# Margin comments on the silt density index: the steady pressure

The result under comment reads as follows. A filter passes the volume $V$ in the time $t$ according to $t=aV+bV^2$, with $a,b>0$. Flow starts at $t=0$ and is not interrupted. One sample of volume $V_0$ is collected from time $0$, and a second sample of the same volume from time $T$. Their collection times are $t_1$ and $t_2$, with $t_1<T$. Then

$$\mathrm{SDI}=\frac{100}{T}\left(1-\frac{t_1}{t_2}\right)=\frac{100}{T}\left[1-\frac{a+bV_0}{\sqrt{a^2+4bT}+bV_0}\right].$$

In the prefactor $100/T$ the time is counted in minutes, so the index is in percent per minute. Inside the bracket any consistent set of units serves. The comments follow one assumption through this result: the pressure difference across the filter stays constant.

---

> *"$t=aV+bV^2$"*

**Where the pressure sits.** Let the filter have area $A$ and resistance $R_m$, and let each unit volume of filtrate leave the mass $c$ of solids on it. With specific cake resistance $\alpha$ and viscosity $\mu$, Darcy's law for the filter and cake in series gives

$$\frac{dt}{dV}=\frac{\mu}{A\,\Delta P}\left(R_m+\frac{\alpha c V}{A}\right).$$

If $\mu$, $R_m$, $\alpha$, $c$ and $\Delta P$ are constant, integration from $V=0$ gives the quoted law with

$$a=\frac{\mu R_m}{A\,\Delta P},\qquad b=\frac{\mu\alpha c}{2A^2\,\Delta P}.$$

The solids enter $b$ alone, whereas the pressure enters both coefficients. A change of pressure therefore alters the flow even through a filter that has collected nothing.

---

> *"…a second sample of the same volume from time $T$"*

**The step between the two samples.** The second sample does not begin at the volume $V_0$. It begins at the volume $V_T$ that has passed by the time $T$, which is the positive root of $aV_T+bV_T^2=T$:

$$V_T=\frac{r-a}{2b},\qquad r=\sqrt{a^2+4bT}.$$

Its collection time is the difference of the filtration law between $V_T$ and $V_T+V_0$. I write $\tau_1$ and $\tau_2$ for the two collection times at constant pressure:

$$\tau_1=V_0(a+bV_0),$$

$$\tau_2=aV_0+b\left(2V_TV_0+V_0^2\right)=V_0(r+bV_0).$$

The term $2bV_T=r-a$ turns $a$ into $r$. The quotient is

$$q_0=\frac{\tau_1}{\tau_2}=\frac{a+bV_0}{r+bV_0},$$

and $100(1-q_0)/T$ is the quoted index. The constant pressure has been used twice: once to find $V_T$, and once to compare the two collection times.

---

> *"…$\sqrt{a^2+4bT}$…" when $b$ is small*

**What a small index measures.** To first order in $b$, at fixed $a$, $T$ and $V_0$, the root is $r\approx a+2bT/a$. The terms $bV_0$ in numerator and denominator cancel at this order, which leaves

$$1-q_0\approx\frac{2bT}{a^2},\qquad \mathrm{SDI}\approx\frac{200\,b}{a^2},$$

with times in minutes. Neither the sample volume nor the interval remains. The index is then proportional to $b$, and it is formed from the small difference between $1$ and a quotient close to $1$. An error in that quotient passes into the difference undiminished.

---

> *"$\Delta P$ constant" — now dropped*

**A clock that runs with the pressure.** Let $p(t)=\Delta P(t)/\Delta P(0)$, with $p>0$, and let $a$ and $b$ denote the coefficients at the initial pressure. The other premises stay: $\mu$, $R_m$, $\alpha$ and $c$ are constant. In particular, the cake is incompressible, so $\alpha$ does not respond to the pressure. Darcy's law becomes

$$p(t)\,dt=(a+2bV)\,dV.$$

Integration from the start gives

$$S(t)=\int_0^t p(t')\,dt'=aV+bV^2.$$

The filtration law survives if $t$ is replaced by $S$. This $S$ is a time weighted by pressure: it runs slow when the pressure is below its initial value and fast when it is above.

**The two samples on this clock.** Let $\bar p_1$ and $\bar p_2$ be the averages of $p$ over the two collection periods. They are averages over time, because the integral of $p$ over a period equals its average multiplied by the duration. Hence

$$t_1\bar p_1=V_0(a+bV_0),$$

$$t_2\bar p_2=V_0\left(\sqrt{a^2+4bS_T}+bV_0\right),\qquad S_T=S(T).$$

Division gives the measured quotient for any pressure history under these premises:

$$\frac{t_1}{t_2}=\frac{\bar p_2}{\bar p_1}\;\frac{a+bV_0}{\sqrt{a^2+4bS_T}+bV_0}.$$

The pressure acts through two channels. The factor $\bar p_2/\bar p_1$ compares the driving force during the samples. The quantity $S_T$ records how much water, and with it how much solid matter, arrived before the second sample.

**The two channels differ in kind.** For $b=0$ the second fraction equals $1$, and the reading is

$$\mathrm{SDI}=\frac{100}{T}\left(1-\frac{\bar p_2}{\bar p_1}\right).$$

A filter without any deposit thus yields a nonzero index if the two average pressures differ. The channel through $S_T$, in contrast, vanishes with $b$. If the pressure dips between the samples and returns so that $\bar p_1=\bar p_2$, a feed without solids still reads zero.

---

> *"…$\dfrac{100}{T}\left(1-\dfrac{t_1}{t_2}\right)$" with a slow pressure drift*

**The first correction.** Take a linear drift,

$$p(t)=1+\varepsilon\,\frac{t}{T},$$

which continues to the end of the second sample. Here $\varepsilon$ is the relative pressure change over the interval $T$: it is negative for a falling pressure. The averages and the clock reading are

$$\bar p_1=1+\frac{\varepsilon t_1}{2T},\qquad \bar p_2=1+\varepsilon\left(1+\frac{t_2}{2T}\right),\qquad S_T=T\left(1+\frac{\varepsilon}{2}\right).$$

Now keep terms up to first order in $\varepsilon$. Where a collection time is already multiplied by $\varepsilon$, its value at constant pressure suffices, so

$$\frac{\bar p_2}{\bar p_1}\approx1+\varepsilon\left(1+\frac{\tau_2-\tau_1}{2T}\right).$$

The root changes from $r$ to

$$\sqrt{a^2+4bS_T}\approx r+\varepsilon\,\frac{bT}{r}.$$

It stands in the denominator, so its contribution to the quotient has the opposite sign:

$$\frac{t_1}{t_2}\approx q_0(1+\varepsilon K),$$

$$K=1+\frac{\tau_2-\tau_1}{2T}-\frac{bT}{r(r+bV_0)}.$$

The correction to the index is therefore

$$\boxed{\;\delta\,\mathrm{SDI}=-\frac{100}{T}\,q_0K\,\varepsilon\;}$$

**Its three parts.** The $1$ in $K$ is the change of driving force from the start of the first sample to the start of the second. The next term accounts for the drift within the samples, which matters because the second one lasts longer. The last term comes from the deposit: a falling pressure brings less water to the filter before $T$, hence less cake, and this offsets part of the lengthening of $t_2$.

**Its sign.** The offset cannot win. From $r^2=a^2+4bT$ follows

$$\frac{bT}{r(r+bV_0)}<\frac{bT}{r^2}<\frac14.$$

Since $\tau_2>\tau_1$, this gives $K>3/4$. To first order, a falling pressure raises the index and a rising pressure lowers it, for every positive $a$, $b$, $V_0$ and $T$.

---

> *"…a very small fouling index"*

**Why the cleanest feed suffers most.** As $b\to0$, both $q_0$ and $K$ tend to $1$. To first order in $b$ and in $\varepsilon$, with their products left out,

$$\mathrm{SDI}\approx\frac{200\,b}{a^2}-\frac{100\,\varepsilon}{T}.$$

The first term shrinks with the solids content of the feed, and the second does not. The correction relative to the index at constant pressure is

$$\frac{\delta\,\mathrm{SDI}}{\mathrm{SDI}}=-\varepsilon\,\frac{q_0K}{1-q_0}\approx-\varepsilon\,\frac{a^2}{2bT}.$$

At a fixed drift it grows as $1/b$. A lower solids content $c$ at unchanged $\alpha$ lowers $b$, and so reduces the drift that is permitted for a given relative error.

**Numbers for an ultrafiltered feed.** The test uses $V_0=$ 500 cm³ and $T=$ 900 s, which is 15 minutes. The model feed and filter have the assumed coefficients $a=$ 0.036 s/cm³ and $b=$ 3 × 10⁻⁸ s/cm⁶. The pressure falls during the interval by an assumed fraction of 0.01, so $\varepsilon=-$0.01.

At constant pressure the first sample takes 18.0 s and the second 18.7 s. The index is 0.261 percent per minute. The boxed correction adds 0.0628 percent per minute, which is 24.0 % of the index. A pressure change of one part in a hundred has become an error more than ten times as large in relative terms.

**The same drift with a dirtier feed.** The second row has ten times the coefficient $b$, with all other inputs unchanged. Both indexes are in percent per minute.

| Model feed | Index at constant pressure | Correction | Correction relative to index |
|---|---|---|---|
| $b$ as assumed | 0.261 | 0.0628 | 24.0 % |
| ten times this $b$ | 1.74 | 0.0439 | 2.53 % |

The relative correction falls by more than a factor of five, while the drift is the same in both rows.

**Is the first order enough here?** With the linear drift, the two clock equations are quadratic in the collection times. Let $Q=V_0\left(\sqrt{a^2+4bS_T}+bV_0\right)$. The roots that stay finite as $\varepsilon\to0$ are

$$t_1=\frac{2\tau_1}{1+\sqrt{1+2\varepsilon\tau_1/T}},$$

$$t_2=\frac{2Q}{1+\varepsilon+\sqrt{(1+\varepsilon)^2+2\varepsilon Q/T}}.$$

They give a reading of 0.324 percent per minute. Its excess over the index at constant pressure agrees with the boxed correction to within one percent of that correction.

What does the falling pressure leave of the index as the feed becomes cleaner? The plot shows this reading and the index at constant pressure against $b$, with $a=$ 0.036 s/cm³, $V_0=$ 500 cm³, $T=$ 900 s and $\varepsilon=-$0.01 held fixed. Toward small $b$ the index at constant pressure keeps falling, whereas the reading levels off near $100|\varepsilon|/T$, here 0.0667 percent per minute.

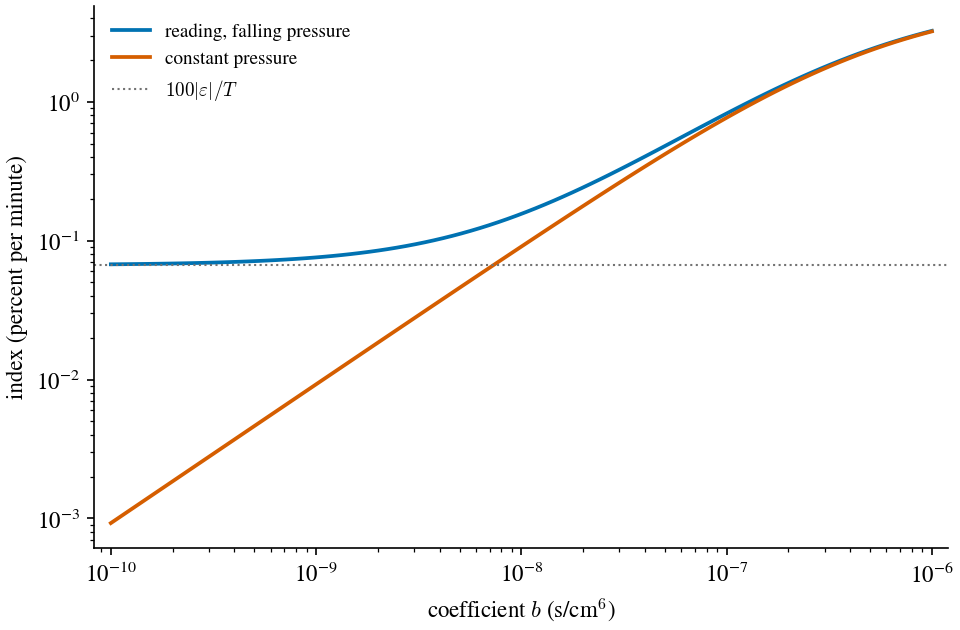

**A rising pressure can hide the solids.** In first order the reading vanishes when the pressure rises by

$$\varepsilon_0=\frac{1-q_0}{q_0K}.$$

For the model feed this is 4.16 %. A larger rise makes the first-order index negative, although the cake keeps growing. A zero reading therefore does not establish $b=0$ unless the pressure is known.

**A tolerance for the pressure.** The correction stays below one tenth of the index if $|\varepsilon|<\varepsilon_0/10$. For the model feed the permitted change over the interval is 0.416 %.

---

> *"…from time $T$" — would a longer interval help?*

**It depends on the kind of drift.** Suppose the pressure changes at a steady relative rate $\kappa$, so that $\varepsilon=\kappa T$. In the approximation for small $b$ and $\varepsilon$,

$$\mathrm{SDI}\approx\frac{200\,b}{a^2}-100\,\kappa,$$

with $\kappa$ per minute. The interval has dropped out, and a longer test leaves the ratio of error to signal as it was.

Suppose instead that the pressure steps once, between the samples, from $p=1$ to $p=1+\varepsilon$. Then $\bar p_2/\bar p_1=1+\varepsilon$, and the shift at vanishing $b$ is $-100\,\varepsilon/T$ with a fixed $\varepsilon$. This shift does decrease as the interval grows. Two collection times alone do not tell the two cases apart, nor do they separate either case from fouling.

---

> *"…$\dfrac{t_1}{t_2}$…" repaired with a pressure record*

**Remove the large channel.** The formula for an arbitrary pressure history shows what to do if $\Delta P$ is recorded during both samples. Replace each collection time by its product with the average pressure:

$$\mathrm{SDI}_p=\frac{100}{T}\left(1-\frac{t_1\bar p_1}{t_2\bar p_2}\right)
=\frac{100}{T}\left[1-\frac{a+bV_0}{\sqrt{a^2+4bS_T}+bV_0}\right].$$

The factor that survives at $b=0$ is gone. What remains of the pressure drift sits in $S_T$. For small $b$,

$$\mathrm{SDI}_p\approx\frac{200\,b}{a^2}\,\frac{S_T}{T}=\frac{200\,b}{a^2}\left(1+\frac{\varepsilon}{2}\right),$$

where the last form holds for the linear drift. The relative error is now $\varepsilon/2$. It no longer contains $1/b$, so it does not grow as the feed becomes cleaner.

For the model feed the repaired index is 0.260 percent per minute. It differs from the index at constant pressure by −0.471 % of the latter, against 24.0 % for the correction before the repair. The repair needs the ratio $\bar p_1/\bar p_2$, and a constant scale error of the pressure gauge cancels from it.

**What the repair rests on.** It uses Darcy's law with constant $\mu$, $R_m$, $\alpha$ and $c$, and an uninterrupted flow. Neither $a$ nor $b$ has to be known to apply it: two collection times, the interval and two average pressures suffice.